# Why does every trial function give a lower bound on the lattice thermal conductivity?

**Question.** I am setting up a lattice conductivity calculation for boron arsenide at 300 K, with four-phonon rates in the collision matrix $W$ next to the three-phonon ones. My notes say that with the drive $X_\lambda=\hbar\omega_\lambda v_\lambda n_\lambda(n_\lambda+1)$ any trial vector $F$ obeys

$$\kappa_{xx}\ \ge\ \frac{2(X,F)-(F,WF)}{V k_B T^2},$$

with equality when $WF=X$. How does this follow from the Boltzmann equation? Do four-phonon processes leave $W$ symmetric and positive? And what happens to the proof if $W$ has a zero eigenvalue, so that I cannot write $W^{-1}$? A small worked case with numbers would help.

---

**Answer.** Every collision process, whatever the number of phonons in it, adds to $W_{\lambda\lambda'}$ a non-negative multiple of a product $s_\lambda s_{\lambda'}$ with a real vector $s$. This term is symmetric in $\lambda,\lambda'$, and it adds the same multiple of the perfect square $(s,F)^2$ to $(F,WF)$, so $W$ is symmetric and $(F,WF)\ge0$. The bound then follows by completing a square, and no inverse of $W$ is needed.

## 1. Premises and conventions

1. The crystal has volume $V$ and a finite set of phonon modes $\lambda$ with frequencies $\omega_\lambda>0$. The $x$ component of the group velocity is $v_\lambda$. Each mode has a partner $-\lambda$ of opposite wavevector, with $\omega_{-\lambda}=\omega_\lambda$ and $v_{-\lambda}=-v_\lambda$.
2. Vectors over the modes are real, and $(A,B)=\sum_\lambda A_\lambda B_\lambda$.
3. $N_\lambda$ is the mean occupation, and $n_\lambda=1/(e^{\hbar\omega_\lambda/k_BT}-1)$ is its equilibrium value.
4. The temperature gradient $T'=dT/dx$ is steady, uniform and along $x$. All results are to first order in $T'$.
5. The heat flux is $J=V^{-1}\sum_\lambda\hbar\omega_\lambda v_\lambda N_\lambda$, and $\kappa_{xx}=-J/T'$.
6. A collision process $p$ annihilates the phonons of a set $A_p$ and creates those of a set $B_p$. The modes in it are distinct, and it conserves energy:
$$\sum_{\lambda\in A_p}\hbar\omega_\lambda=\sum_{\lambda\in B_p}\hbar\omega_\lambda .$$
7. Rates follow the golden rule with uncorrelated occupations. The process and its reverse share one constant $\gamma_p\ge0$, because the squared matrix element of a Hermitian perturbation is the same in both directions. Each process is listed once together with its reverse.

A three-phonon process has one mode in one set and two in the other. A four-phonon process has two and two, or one and three. Elastic scattering by mass disorder has one and one.

## 2. The collision matrix is a sum of squares

The net rate of process $p$, forward minus reverse, is

$$\Gamma_p=\gamma_p\Big[\prod_{A_p}N_\lambda\prod_{B_p}(N_\lambda+1)-\prod_{A_p}(N_\lambda+1)\prod_{B_p}N_\lambda\Big].$$

Take the second product out of the bracket:

$$\Gamma_p=\gamma_p\prod_{A_p}(N_\lambda+1)\prod_{B_p}N_\lambda\;\Big[\exp\Big(\sum_{A_p}\ln\frac{N_\lambda}{N_\lambda+1}-\sum_{B_p}\ln\frac{N_\lambda}{N_\lambda+1}\Big)-1\Big].$$

Write the deviation from equilibrium as

$$N_\lambda=n_\lambda+n_\lambda(n_\lambda+1)\,\varphi_\lambda .$$

The derivative of $\ln[N/(N+1)]$ with respect to $N$ is $1/[N(N+1)]$. At equilibrium $n_\lambda/(n_\lambda+1)=e^{-\hbar\omega_\lambda/k_BT}$. Hence

$$\ln\frac{N_\lambda}{N_\lambda+1}=-\frac{\hbar\omega_\lambda}{k_BT}+\varphi_\lambda+O(\varphi^2).$$

In the exponent the energy terms cancel by premise 6. The exponent is therefore of first order, and the prefactor may be taken at equilibrium. With

$$s_{p\lambda}=\begin{cases}+1&\lambda\in A_p\\-1&\lambda\in B_p\\0&\text{otherwise}\end{cases}\qquad R_p=\gamma_p\prod_{A_p}n_\lambda\prod_{B_p}(n_\lambda+1)\ge0,$$

the linearised net rate is

$$\Gamma_p=R_p\,(s_p,\varphi).$$

The form of $R_p$ with the forward product is allowed because forward and reverse rates are equal at equilibrium.

Each net forward event removes one phonon from every mode of $A_p$ and adds one to every mode of $B_p$. So

$$\Big(\frac{\partial N_\lambda}{\partial t}\Big)_{\rm coll}=-\sum_p s_{p\lambda}\Gamma_p=-(W\varphi)_\lambda,\qquad W_{\lambda\lambda'}=\sum_pR_p\,s_{p\lambda}s_{p\lambda'} .$$

This matrix is symmetric in $\lambda,\lambda'$, and for every $F$

$$(F,WF)=\sum_pR_p\,(s_p,F)^2\ \ge\ 0. \tag{1}$$

The argument did not use the number of phonons in a process. Four-phonon processes thus add a symmetric, non-negative part to $W$, just as three-phonon processes do.

**Zero eigenvalues.** Take $E_\lambda=\hbar\omega_\lambda$. Premise 6 says $(s_p,E)=0$ for every $p$, so $WE=0$. The matrix is positive semidefinite, and it has no inverse on the full space of modes.

## 3. The Boltzmann equation becomes $WF=X$

In the steady state drift balances collisions:

$$v_\lambda\frac{\partial N_\lambda}{\partial x}=\Big(\frac{\partial N_\lambda}{\partial t}\Big)_{\rm coll}.$$

On the left, $N_\lambda$ is $n_\lambda$ at the local temperature plus a deviation of order $T'$. The deviation varies in space through $T(x)$, so its gradient is of order $T'^2$ and drops out. What remains is $v_\lambda T'\,\partial n_\lambda/\partial T$, and differentiating the Bose function gives

$$\frac{\partial n_\lambda}{\partial T}=\frac{\hbar\omega_\lambda}{k_BT^2}\,n_\lambda(n_\lambda+1).$$

With $X_\lambda=\hbar\omega_\lambda v_\lambda n_\lambda(n_\lambda+1)$ the equation reads

$$\frac{T'}{k_BT^2}\,X=-W\varphi .$$

Set $\varphi=-\dfrac{T'}{k_BT^2}\,G$. The factors cancel and leave

$$WG=X. \tag{2}$$

**When (2) has a solution.** For a real symmetric matrix of finite size, the range is the orthogonal complement of the null space. So (2) is solvable exactly when

$$(X,Z)=0\quad\text{for every }Z\text{ with }WZ=0. \tag{3}$$

The energy vector meets this condition: $(X,E)=\sum_\lambda(\hbar\omega_\lambda)^2v_\lambda n_\lambda(n_\lambda+1)$ vanishes because the terms of $\lambda$ and $-\lambda$ cancel. I take (3) as a premise for any other null vectors.

**The conductivity.** The equilibrium part of $J$ cancels between $\lambda$ and $-\lambda$. The deviation gives

$$J=\frac1V\sum_\lambda\hbar\omega_\lambda v_\lambda n_\lambda(n_\lambda+1)\varphi_\lambda=\frac{(X,\varphi)}{V}=-\frac{T'}{Vk_BT^2}\,(X,G),$$

and therefore

$$\kappa_{xx}=\frac{(X,G)}{Vk_BT^2}. \tag{4}$$

Two solutions of (2) differ by a null vector $Z$, and $(X,Z)=0$ by (3). The conductivity is thus the same for both.

As for units, $W$ is in s$^{-1}$, $X$ in J m s$^{-1}$ and $G$ in J m, so (4) is in W m$^{-1}$ K$^{-1}$.

## 4. The bound

Let $F$ be any real trial vector, and let $D=F-G$ be its error. Symmetry of $W$ and $WG=X$ give

$$(F,WF)=(G,WG)+2(D,WG)+(D,WD)=(X,G)+2(X,D)+(D,WD).$$

Also $2(X,F)=2(X,G)+2(X,D)$. Subtract:

$$2(X,F)-(F,WF)=(X,G)-(D,WD). \tag{5}$$

The last term is non-negative by (1). Dividing by $Vk_BT^2$ and using (4),

$$\boxed{\;\kappa_{xx}\ \ge\ \kappa[F]\equiv\frac{2(X,F)-(F,WF)}{Vk_BT^2}\;}$$

**Equality.** By (5) the two sides agree exactly when $(D,WD)=0$. By (1) this requires $(s_p,D)=0$ for every process with $R_p>0$, and then $WD=\sum_pR_ps_p(s_p,D)=0$. Conversely, $WD=0$ gives $(D,WD)=0$. Since $WD=WF-X$, equality holds if and only if $WF=X$.

**If (3) fails.** Suppose $WZ=0$ but $(X,Z)\ne0$. For the trial $F=cZ$ the numerator is $2c(X,Z)$, which grows without limit as $c$ runs to infinity with the sign of $(X,Z)$. There is then no steady solution and no finite conductivity for the functional to bound.

## 5. Four consequences

**The best amplitude.** Replace $F$ by $cF$, with $(F,WF)>0$. The numerator $2c(X,F)-c^2(F,WF)$ is largest at $c=(X,F)/(F,WF)$, so

$$\kappa_{xx}\ \ge\ \frac{1}{Vk_BT^2}\,\frac{(X,F)^2}{(F,WF)}. \tag{6}$$

**Several trials at once.** Let $F=\sum_ic_if_i$, with $b_i=(X,f_i)$ and $a_{ij}=(f_i,Wf_j)$, where the matrix $a$ is positive definite. The numerator is $2b^{\mathsf T}c-c^{\mathsf T}ac$. Its maximum lies at $c=a^{-1}b$ and gives

$$\kappa_{xx}\ \ge\ \frac{b^{\mathsf T}a^{-1}b}{Vk_BT^2}. \tag{7}$$

An added trial vector cannot lower this bound, because the old combinations remain available.

**Adding four-phonon processes cannot raise $\kappa_{xx}$.** Split $W=W_0+W_4$, where $W_4$ holds the four-phonon processes, with $X$ unchanged and (3) true for $W_0$ as well. Let $G$ solve the full problem. Then

$$Vk_BT^2\,\kappa_{xx}=2(X,G)-(G,W_0G)-(G,W_4G)\le2(X,G)-(G,W_0G)\le Vk_BT^2\,\kappa_{xx}^{(0)} .$$

The first inequality is (1) for $W_4$. The second is the bound for $W_0$ with trial $G$.

**The diagonal solution is a trial, but its own conductivity is not a bound.** Keep the diagonal of $W$ alone, with $W_{\lambda\lambda}>0$. The solution is $F^{\rm d}_\lambda=X_\lambda/W_{\lambda\lambda}$, and (4) would assign to it $\kappa_{\rm d}=(X,F^{\rm d})/(Vk_BT^2)$. Write $W^{\rm off}$ for $W$ without its diagonal. Since $(X,F^{\rm d})=\sum_\lambda W_{\lambda\lambda}(F^{\rm d}_\lambda)^2$, the functional is

$$\kappa[F^{\rm d}]=\kappa_{\rm d}-\frac{(F^{\rm d},W^{\rm off}F^{\rm d})}{Vk_BT^2}.$$

The second term can have either sign, so the theorem covers $\kappa[F^{\rm d}]$ and not $\kappa_{\rm d}$. The example below has $\kappa_{\rm d}>\kappa_{xx}$.

## 6. A worked case at 300 K with a four-phonon process

I use a six-mode model crystal in place of computed boron arsenide rates. All its parameters are assumed, so the conductivities below are the model's and not those of boron arsenide.

**Modes.** Right-movers $1+,2+,3+$ have wavevectors $q,2q,3q$ along $x$. Left-movers $1-,2-,3-$ have the opposite ones. The energies are $j\varepsilon$ for $j=1,2,3$, with an assumed $\varepsilon=$ 15 meV. The velocities are $\pm v$, with an assumed $v=$ 6000 m/s. The reciprocal lattice vector along $x$ is $8q$. The assumed volume is $V=$ 0.2 nm³.

**Processes,** with assumed constants:

- Elastic: $j+\to j-$ for each $j$, by mass disorder, with $\gamma_2=$ 2 ns⁻¹.
- Three-phonon: $(1+)+(2+)\to(3+)$ and its mirror image, with $\gamma_3=$ 20 ns⁻¹. It conserves the total wavevector $3q$.
- Four-phonon: $(1+)+(3+)\to(1-)+(3-)$, with $\gamma_4=$ 5 ns⁻¹. The total wavevector goes from $4q$ to $-4q$, a change of one reciprocal lattice vector, so this is an umklapp process.

All of them conserve energy. The elastic processes force every null vector to have equal entries on $j+$ and $j-$. The drive $X$ has opposite entries there, so (3) holds.

**Reduced form.** Let $m_j=n_j(n_j+1)$ and take trials $F_{j\pm}=\pm(\varepsilon v/\gamma_2)\,g_j$. Define

$$r_3=\frac{\gamma_3}{\gamma_2}n_1n_2(n_3+1),\qquad r_4=\frac{\gamma_4}{\gamma_2}m_1m_3,\qquad K=\frac{\varepsilon^2v^2}{\gamma_2Vk_BT^2}.$$

In (1) an elastic process contributes $(2g_j)^2$. The three-phonon process and its mirror image contribute $(g_1+g_2-g_3)^2$ each, and the four-phonon process contributes $(2g_1+2g_3)^2$. With $X_{j\pm}=\pm\varepsilon v\,j\,m_j$ the bound becomes $\kappa_{xx}\ge K\,[\,4\sum_jj\,m_jg_j-Q(g)\,]$, where

$$Q(g)=4\sum_jm_jg_j^2+2r_3(g_1+g_2-g_3)^2+4r_4(g_1+g_3)^2 .$$

The rows of $WF=X$ for the right-movers are

$$\begin{aligned}2m_1g_1+r_3(g_1+g_2-g_3)+2r_4(g_1+g_3)&=m_1,\\2m_2g_2+r_3(g_1+g_2-g_3)&=2m_2,\\2m_3g_3-r_3(g_1+g_2-g_3)+2r_4(g_1+g_3)&=3m_3.\end{aligned}$$

The left-mover rows are the same equations with both sides reversed in sign. Since $Q(g)>0$ for $g\ne0$, there is one solution $g$, and (4) gives $\kappa_{xx}=K\,[\,2\sum_jj\,m_jg_j\,]$.

**Numbers.** The occupations are $n_1=$ 1.27, $n_2=$ 0.456 and $n_3=$ 0.213. They give $r_3=$ 7.04, $r_4=$ 1.86 and $K=$ 418 W m⁻¹ K⁻¹. The solution is $g=($0.0909, 0.342, 0.309$)$.

**Two trials.** The diagonal trial has

$$g^{\rm d}_1=\frac{m_1}{m_1+r_3+r_4},\quad g^{\rm d}_2=\frac{2m_2}{m_2+r_3},\quad g^{\rm d}_3=\frac{3m_3}{m_3+r_3+r_4}.$$

The drift trial is $g_j\propto j$, proportional to the wavevector. For it $g_1+g_2-g_3=0$, so the three-phonon term vanishes. With $S=\sum_jj^2m_j$, (6) gives

$$\kappa_{xx}\ \ge\ K\,\frac{(2S)^2}{4S+64r_4}=K\,\frac{S^2}{S+16r_4}.$$

| Trial | Lower bound in W m⁻¹ K⁻¹ |
|---|---|
| Diagonal, as it stands | 359 |
| Diagonal, best amplitude (6) | 534 |
| Drift, best amplitude (6) | 687 |
| Diagonal and drift combined (7) | 757 |
| Solution of $WF=X$ (equality) | 800 |

Each trial stays below the last row. The drift trial alone reaches 85.9 percent of the model's conductivity, and the combination reaches 94.7 percent.

The conductivity of the diagonal solution itself is $\kappa_{\rm d}=$ 839 W m⁻¹ K⁻¹. This lies above $\kappa_{xx}$, so $\kappa_{\rm d}$ cannot serve as a lower bound.

**Without the four-phonon process,** set $r_4=0$. Then $g_j=j/2$ satisfies all three rows, the drift trial becomes the solution, and the conductivity is $KS=$ 3290 W m⁻¹ K⁻¹. The four-phonon process lowers it to 800 W m⁻¹ K⁻¹, in the direction that section 5 requires.

How do the bounds and $\kappa_{\rm d}$ compare with $\kappa_{xx}$ as the four-phonon process grows stronger? The plot varies $\gamma_4$ in the model crystal at 300 K, with $\gamma_2=$ 2 ns⁻¹, $\gamma_3=$ 20 ns⁻¹ and the other parameters held fixed. Both bounds with best amplitude stay below $\kappa_{xx}$, the drift trial being the better one at small $\gamma_4$ and the diagonal trial at large $\gamma_4$, whereas $\kappa_{\rm d}$ crosses from below $\kappa_{xx}$ to above it.

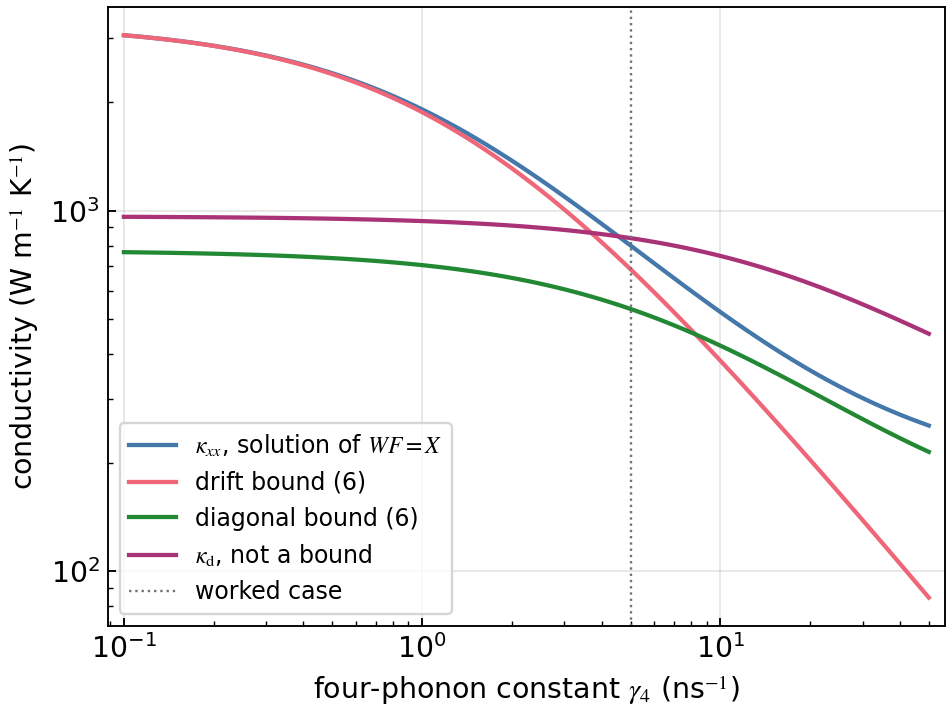

